In area-selective deposition, an inhibitor gas should cover surface A, which is to stay free of film, and leave surface B open for growth. Let $\theta_A$ and $\theta_B$ be the occupied fractions of their adsorption sites, and $E_A$ and $E_B$ the binding energies. Choosing an inhibitor means choosing both energies, and it helps to think of them as a difference and a mean. The figure compares three model inhibitors, with round illustrative parameters, in Langmuir equilibrium at 450 K; the two surfaces differ only in binding energy.

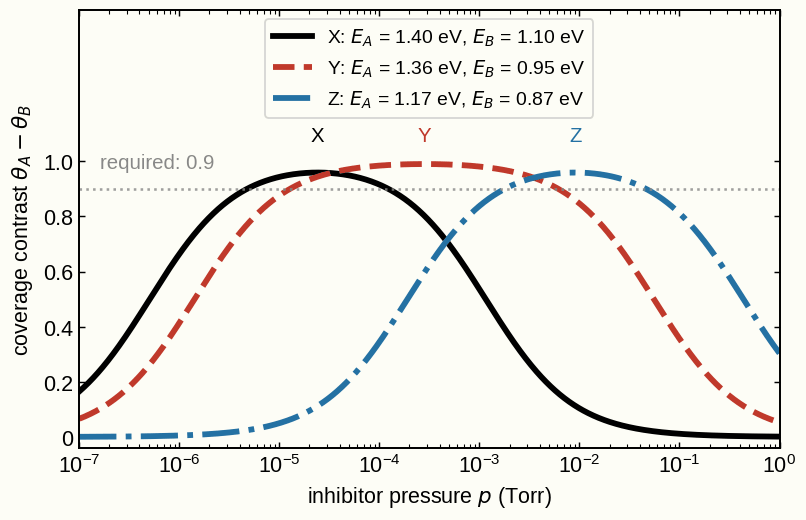

Compare X with Z. The peaks have the same height and shape because $E_A - E_B$ is 0.30 eV for both:

$$(\theta_A-\theta_B)_{\max}=\tanh\frac{E_A-E_B}{4kT}.$$

Only the position differs. The peak lies at a pressure proportional to $\exp[-(E_A+E_B)/(2kT)]$, so lowering both energies by $kT\ln 10 = 0.089$ eV moves the curve up by one decade. The black and blue maxima are about 2.6 decades apart, which gives $2.6\times0.089\approx0.23$ eV, just the amount by which both energies in the legend differ.

Curve Y has a larger energy difference. This adds little height, since the contrast is already near 1, but it greatly widens the range above the dotted line. The difference therefore buys tolerance to pressure, while the mean decides where that tolerance is available.

Now suppose that a reactor needs a contrast of at least 0.9 while its inhibitor pressure varies between 3 and 30 mTorr. Mark $3\times10^{-3}$ and $3\times10^{-2}$ Torr on the axis and follow each curve from one mark to the other. Only one inhibitor qualifies, and it is neither the one with the highest peak nor the one with the widest window.

Before ordering it, check how long it stays on A once the gas is removed. With a desorption prefactor of $10^{15}$ s$^{-1}$ and no readsorption, the mean residence times on A are 4.8 s for X, 1.7 s for Y and 13 ms for Z. Your choice is thus suited to a process that keeps the inhibitor flowing during growth, but not to one with a purge of a second.

If the molecule can be modified, a better design starts from Y. Moving its peak to 10 mTorr takes about 1.5 decades, so both energies must fall by about 0.14 eV, to $E_A = 1.22$ eV and $E_B = 0.81$ eV. The wide window now surrounds the working range, and the residence time on A is about 46 ms. At a given working pressure, a larger energy difference thus improves both pressure tolerance and retention. These are criteria for the starting coverages; how long film growth on A is delayed depends also on the precursor.